\section*{Rashba gas: limits and scaling across the band crossing}

\subsection*{Statement}

Consider noninteracting electrons in a uniform plane at zero temperature, with
\begin{equation}
H=\frac{\hbar^2k^2}{2m}+\alpha(\sigma_xk_y-\sigma_yk_x),\qquad m,\alpha>0 .
\label{eq:H}
\end{equation}
Energies are measured from the crossing at $k=0$, $\theta$ is the polar angle of $\mathbf k$, and $D$ counts the states of both branches per area and energy. The branches and their spin directions $\mathbf s_\pm=\langle\boldsymbol\sigma\rangle_\pm$ are
\begin{equation}
E_\pm=\frac{\hbar^2k^2}{2m}\pm\alpha k,\qquad
\mathbf s_\pm=\pm(\sin\theta,-\cos\theta,0).
\label{eq:spec}
\end{equation}
Define
\begin{equation}
k_0=\frac{m\alpha}{\hbar^2},\quad
E_R=\frac{m\alpha^2}{2\hbar^2},\quad
D_0=\frac{m}{\pi\hbar^2},\quad
n_c=\frac{k_0^2}{\pi},\quad
\nu=\frac{n}{n_c}=\frac{\pi\hbar^4n}{m^2\alpha^2},
\label{eq:scales}
\end{equation}
where $n$ is the electron density. The density of states vanishes below $-E_R$, and above it
\begin{equation}
\frac{D(E)}{D_0}=
\begin{cases}
\sqrt{E_R/(E+E_R)}, & -E_R<E<0,\\
1, & E>0.
\end{cases}
\label{eq:dos}
\end{equation}
The Fermi energy and the relative branch imbalance $P=(n_--n_+)/n$ are
\begin{equation}
\frac{E_F}{E_R}=
\begin{cases}\nu^2-1, & \nu\le1,\\ 2\nu-2, & \nu\ge1,\end{cases}
\qquad
P=
\begin{cases}1, & \nu\le1,\\ \sqrt{2\nu-1}/\nu, & \nu\ge1.\end{cases}
\label{eq:master}
\end{equation}

\subsection*{Dimensional analysis}

The Hamiltonian contains $\hbar^2/m$, an energy times a squared length, and $\alpha$, an energy times a length. Up to numerical factors, their products give one length, $1/k_0$, and one energy, $E_R$. Hence $E_F/E_R$ and $P$ depend on $\nu$ alone, and $D/D_0$ depends on $E/E_R$ alone. The crossover, where $E_F$ meets the crossing, is $\nu=1$. With the other two parameters fixed, it lies at
\begin{equation}
n=n_c,\qquad
\alpha_c=\frac{\hbar^2\sqrt{\pi n}}{m},\qquad
m_c=\frac{\hbar^2\sqrt{\pi n}}{\alpha}.
\label{eq:cross}
\end{equation}

\subsection*{Regimes}

\textbf{Large $n$, small $\alpha$ or small $m$} ($\nu\ge1$):
\begin{equation}
E_F=\frac{\pi\hbar^2n}{m}-\frac{m\alpha^2}{\hbar^2},\qquad
P=\sqrt{\frac{2}{\nu}}\left(1-\frac{1}{4\nu}+\dots\right).
\label{eq:weak}
\end{equation}
The second term of $E_F$ is smaller than the first by the factor $1/\nu$. The expansion of $P$ is for $\nu\to\infty$, where $P$ is linear in $\alpha$ to leading order.

\textbf{Small $n$, large $\alpha$ or large $m$} ($\nu\le1$):
\begin{equation}
E_F=-\frac{m\alpha^2}{2\hbar^2}+\frac{\pi^2\hbar^6n^2}{2m^3\alpha^2},\qquad
D(E_F)=\frac{D_0}{\nu}=\frac{m^3\alpha^2}{\pi^2\hbar^6n}.
\label{eq:strong}
\end{equation}
The second term of $E_F$ is smaller in magnitude than the first by the factor $\nu^2$.

\textbf{Near the crossover}, with $0<\delta\ll1$:
\begin{align}
\nu=1-\delta:&\quad E_F=-2E_R\delta+E_R\delta^2,\quad D(E_F)=D_0(1+\delta+\dots),\nonumber\\
\nu=1+\delta:&\quad E_F=2E_R\delta,\quad P=1-\tfrac12\delta^2+\dots
\label{eq:near}
\end{align}
Thus $E_F$ and its first derivative with respect to $n$ are continuous, while its second derivative jumps.

The full Fermi energy is compared with the two expressions in \eqref{eq:master}, each continued beyond its own range, as a function of $\nu$; in units of $E_R$ no other parameter enters. The two expressions touch at $\nu=1$ with a common tangent, and the full result passes there from the parabola to the straight line. Continued past the crossover, the parabola lies above the full result, while the line continued to $\nu<1$ lies below it.

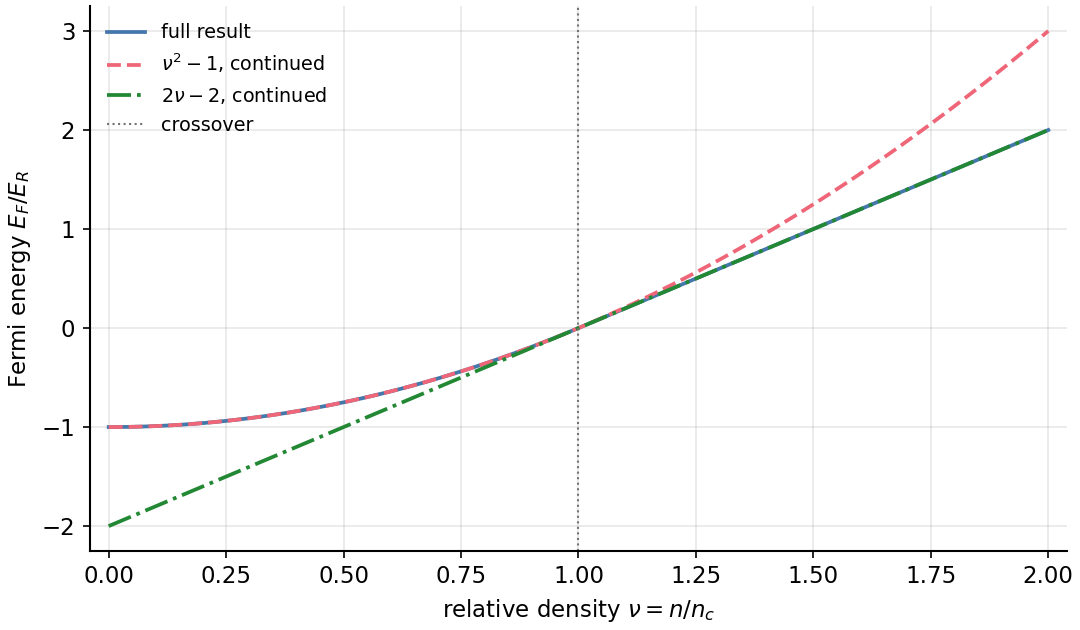

\subsection*{Proof}

The spin term in \eqref{eq:H} is $\alpha k\,\boldsymbol\sigma\cdot(\sin\theta,-\cos\theta,0)$. A Pauli matrix along a unit vector has eigenvalues $\pm1$ with spin along $\pm$ that vector, which gives \eqref{eq:spec}.

Let $q=\sqrt{k_0^2+2mE/\hbar^2}=k_0\sqrt{1+E/E_R}$. Solving $E_\pm=E$ gives two circles in either energy range:
\begin{equation}
\begin{aligned}
E>0:&\quad k=q-k_0\ \text{(upper)},\quad k=q+k_0\ \text{(lower)};\\
-E_R<E<0:&\quad k=k_0-q,\quad k=k_0+q\ \text{(both lower)}.
\end{aligned}
\label{eq:radii}
\end{equation}
On each circle $|dE/dk|=\hbar^2q/m$, so it contributes $mk/(2\pi\hbar^2q)$ to $D$. The radii sum to $2q$ above the crossing and to $2k_0$ below it, which proves \eqref{eq:dos}.

Now set $E=E_F$. Below the crossing the occupied states form an annulus, and
\begin{equation}
n=\frac{(k_0+q)^2-(k_0-q)^2}{4\pi}=\frac{k_0q}{\pi},
\label{eq:annulus}
\end{equation}
so $q=\nu k_0$. Above it, two discs are filled:
\begin{equation}
n=\frac{q^2+k_0^2}{2\pi},\qquad
n_--n_+=\frac{k_0q}{\pi}=\frac{k_0\sqrt{2\pi n-k_0^2}}{\pi}.
\label{eq:discs}
\end{equation}
Substitution into $E_F=E_R(q^2/k_0^2-1)$ gives \eqref{eq:master}. Inserting \eqref{eq:scales} gives the energies in \eqref{eq:weak} and \eqref{eq:strong}; expanding the square root in $P$ and the quotient $1/\nu$ gives the remaining corrections.

\subsection*{Model of a BiTeI surface electron layer}

Take \eqref{eq:H} as the model, with assumed mass 0.2 $m_e$ ($m_e$ is the free-electron mass), assumed coupling 0.3 eV\,nm and density 0.1 nm$^{-2}$. The results belong to this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
$k_0$ & 0.787 nm$^{-1}$\\
$E_R$ & 118 meV\\
$n_c$ & 0.197 nm$^{-2}$\\
$\nu$ & 0.507\\
$-E_F$ & 87.8 meV\\
$E_F+E_R$ & 30.3 meV\\
inner, outer Fermi radius & 0.388, 1.19 nm$^{-1}$\\
$D(E_F)/D_0$ & 1.97\\
$\alpha_c$ at fixed $m,n$ & 0.214 eV\,nm\\
$m_c/m_e$ at fixed $\alpha,n$ & 0.142
\end{tabular}
\end{center}

Since $\nu<1$, the Fermi level lies below the crossing. Both Fermi circles belong to the lower branch, and their spins $(-\sin\theta,\cos\theta,0)$ turn in the same sense. Raising the density to $n_c$, or lowering either $\alpha$ to $\alpha_c$ or $m$ to $m_c$ with the other parameters fixed, brings the Fermi level to the crossing.